# Interstitial-vacancy dipole: reading the recoil shift from a damage profile

A recoil leaves a vacancy where it started and an interstitial where it stops. If recoils move forward on average, the interstitial profile lies deeper than the vacancy profile, and their difference is a dipole: a deficit of interstitials on the shallow side, an excess on the deep side. This page infers the shift from such a difference.

## Data

The case is 300 keV As$^+$ in germanium. The values below are made for this exercise, in the form a collision-cascade calculation would yield, and rounded as such data are. Densities are counts per ion and per unit depth. The net density is interstitials minus vacancies, and the implanted As atom itself is not counted.

| Quantity | Value | Standard error |
|---|---|---|
| Depth of the net minimum, $x_-$ | 52 nm | 1 nm |
| Depth of the net maximum, $x_+$ | 131 nm | 1 nm |
| Net density at the minimum, $-g_-$ | −1.33 nm⁻¹ | 0.04 nm⁻¹ |
| Net density at the maximum, $g_+$ | 1.38 nm⁻¹ | 0.04 nm⁻¹ |
| Highest vacancy density, $n_0$ | 45.2 nm⁻¹ | 0.5 nm⁻¹ |

Both $g_-$ and $g_+$ are positive magnitudes. The five errors are taken as independent.

**Task.** Find the vacancy peak depth $R$, the width $s$ and the forward shift $d$, with their errors.

## Model

Depth $x$ increases into the target. The vacancy profile is Gaussian,

$$n(x)=n_0\,e^{-(x-R)^2/(2s^2)},$$

and the interstitial profile is the same curve moved deeper by $d$, with $0<d\ll s$. Every vacancy has one interstitial, and no pair recombines. The net density is then

$$g(x)=n(x-d)-n(x)\approx -d\,n'(x)=\frac{n_0 d}{s^2}(x-R)\,e^{-(x-R)^2/(2s^2)}.$$

Its slope is proportional to $1-(x-R)^2/s^2$ times the Gaussian, so the extrema lie at $x=R\pm s$ to leading order. Their values are

$$g(R\pm s)\approx\pm\frac{n_0 d}{s}\,e^{-1/2}.$$

### Where the centre lies

The expansion drops terms of relative order $d/s$, which can move the extrema by a distance of order $d$. To find that displacement, measure depth from the midpoint between the two Gaussian peaks, $u=x-R-d/2$. Without approximation,

$$g=2n_0\,e^{-(u^2+d^2/4)/(2s^2)}\,\sinh\frac{ud}{2s^2}.$$

This is odd in $u$. The two extrema therefore have equal magnitude and lie symmetrically about $R+d/2$, not about $R$.

## Inversion

Form the half-distance, the midpoint and the mean height:

$$s=\frac{x_+-x_-}{2},\qquad m=\frac{x_++x_-}{2},\qquad G=\frac{g_++g_-}{2}.$$

The height formula and the position of the centre then give

$$d=\sqrt{e}\,\frac{G\,s}{n_0},\qquad R=m-\frac d2.$$

The vacancy reading is needed because the leading-order height contains $n_0$ and $d$ as a product. A high vacancy peak with a small shift gives the same $G$ as a low peak with a large shift.

First check the symmetry. The magnitudes $g_+$ and $g_-$ differ by 0.050 nm⁻¹, while the standard error of their difference is $\sqrt2\,\sigma_g=$ 0.057 nm⁻¹. The data agree with an odd profile within one standard error.

The numbers follow:

- $s=$ 39.5 nm
- $G=$ 1.355 nm⁻¹
- $d=$ 1.95 nm
- $m=$ 91.5 nm, hence $R=$ 90.5 nm

## How the data errors carry through

Let $\sigma_x$ be the error of each depth and $\sigma_g$ that of each height. Half the sum or difference of two independent readings has the error of one reading divided by $\sqrt2$:

$$\sigma_s=\sigma_m=\frac{\sigma_x}{\sqrt2},\qquad \sigma_G=\frac{\sigma_g}{\sqrt2}.$$

For small errors, the logarithm of the formula for $d$ gives

$$\frac{\delta d}{d}=\frac{\delta G}{G}+\frac{\delta s}{s}-\frac{\delta n_0}{n_0}.$$

The three terms are independent, so their variances add:

$$\left(\frac{\sigma_d}{d}\right)^2=\left(\frac{\sigma_G}{G}\right)^2+\left(\frac{\sigma_s}{s}\right)^2+\left(\frac{\sigma_{n_0}}{n_0}\right)^2.$$

| Source | Relative contribution to $\sigma_d$ |
|---|---|
| Net heights | 2.1 % |
| Width | 1.8 % |
| Vacancy peak | 1.1 % |
| Combined | 3.0 % |

The net heights contribute most.

For $R$, the covariance of $m$ and $s$ is $(\sigma_x^2-\sigma_x^2)/4=0$, because both depths have the same error. Hence $m$ and $d$ are uncorrelated to first order, and

$$\sigma_R^2=\sigma_m^2+\frac{\sigma_d^2}{4}.$$

**Result**

| Parameter | Value | Standard error |
|---|---|---|
| $R$ | 90.5 nm | 0.7 nm |
| $s$ | 39.5 nm | 0.7 nm |
| $d$ | 1.95 nm | 0.06 nm |

The centre correction $d/2$ is 0.98 nm, which exceeds $\sigma_R$. Taking $m$ itself as the vacancy peak would thus bias $R$ by more than its standard error.

A shallow deficit and a deep excess of equal size lie on either side of the midpoint $m$, and the curve meets both readings within their standard errors. It is the full difference $n(x-d)-n(x)$, drawn with the inferred $R=$ 90.5 nm, $s=$ 39.5 nm and $d=$ 1.95 nm and the measured $n_0=$ 45.2 nm⁻¹.

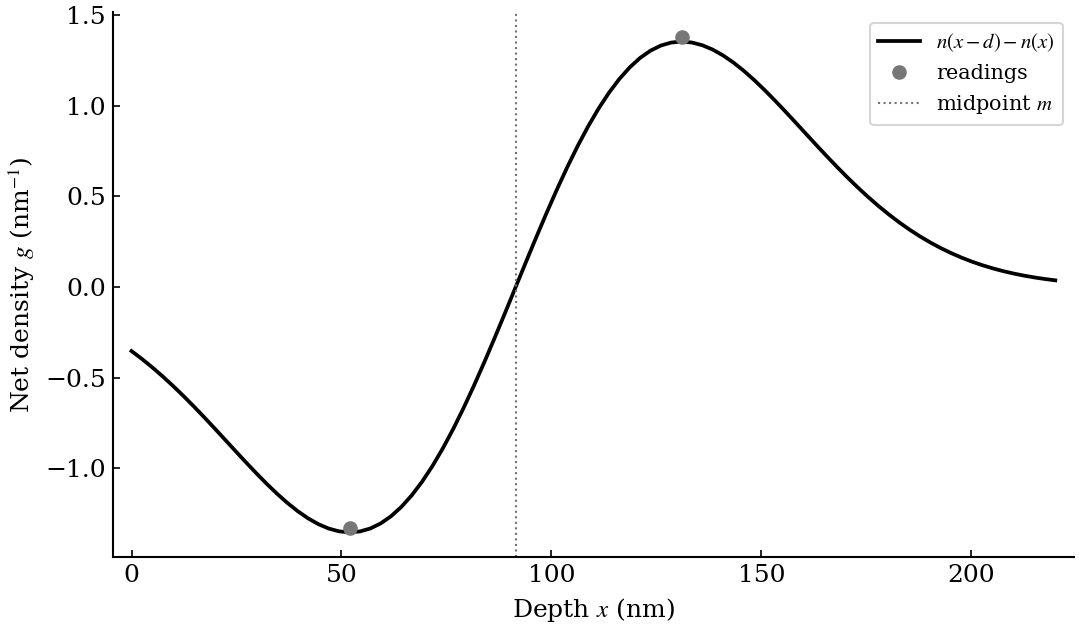

## Error from the small-shift formula

Let $\varepsilon=d/s$ and $v=u/s$. Setting the slope of the sinh form to zero gives

$$v\tanh\frac{v\varepsilon}{2}=\frac{\varepsilon}{2}\quad\Rightarrow\quad v=\pm\left(1+\frac{\varepsilon^2}{24}+O(\varepsilon^4)\right).$$

The height is stationary there, so replacing $v$ by 1 changes it by a relative amount of order $\varepsilon^4$. Expanding the remaining factors gives

$$G=\frac{n_0d}{s}e^{-1/2}\left(1-\frac{\varepsilon^2}{8}+\frac{\varepsilon^2}{24}+\dots\right)=\frac{n_0d}{s}e^{-1/2}\left(1-\frac{\varepsilon^2}{12}+\dots\right).$$

The half-distance overestimates $s$ by the fraction $\varepsilon^2/24$, and the height is low by $\varepsilon^2/12$. Their product makes the inferred $d$ low by $\varepsilon^2/24$. Here $\varepsilon=$ 0.049, so this bias is 0.010 %, below the combined data error of 3.0 %.

## Derived quantities: keep the correlations

Continued over all $x$, the Gaussian holds $\nu=\sqrt{2\pi}\,n_0s$ vacancies per ion, here 4480. The part of it at $x<0$, outside the target, is 1.1 %. The first moment of $g$ over the same full line is the dipole moment per ion,

$$p=\int_{-\infty}^{\infty}x\,g(x)\,dx=\nu d=\sqrt{2\pi e}\;G\,s^2.$$

The vacancy peak has cancelled, and the width enters squared:

$$\left(\frac{\sigma_p}{p}\right)^2=\left(\frac{\sigma_G}{G}\right)^2+4\left(\frac{\sigma_s}{s}\right)^2.$$

This gives $p=$ 8740 nm with a relative error of 4.1 %. Combining the errors of $\nu$ and $d$ as if they were independent would give 3.6 %, which is too small for these data: both quantities contain the same $s$ and the same $n_0$.

The deep lobe holds, to leading order in $\varepsilon$,

$$\int_0^\infty \frac{n_0d}{s^2}\,u\,e^{-u^2/(2s^2)}\,du=n_0d=\sqrt e\,G\,s$$

excess interstitials per ion, here 88.2. If the cascades of different ions add without recombination, a dose of 10¹² cm⁻² gives an areal excess of 8.82 × 10¹³ cm⁻² in this lobe and a highest net density of 1.36 × 10¹⁹ cm⁻³. The shallow lobe holds the equal and opposite deficit of the full-line model.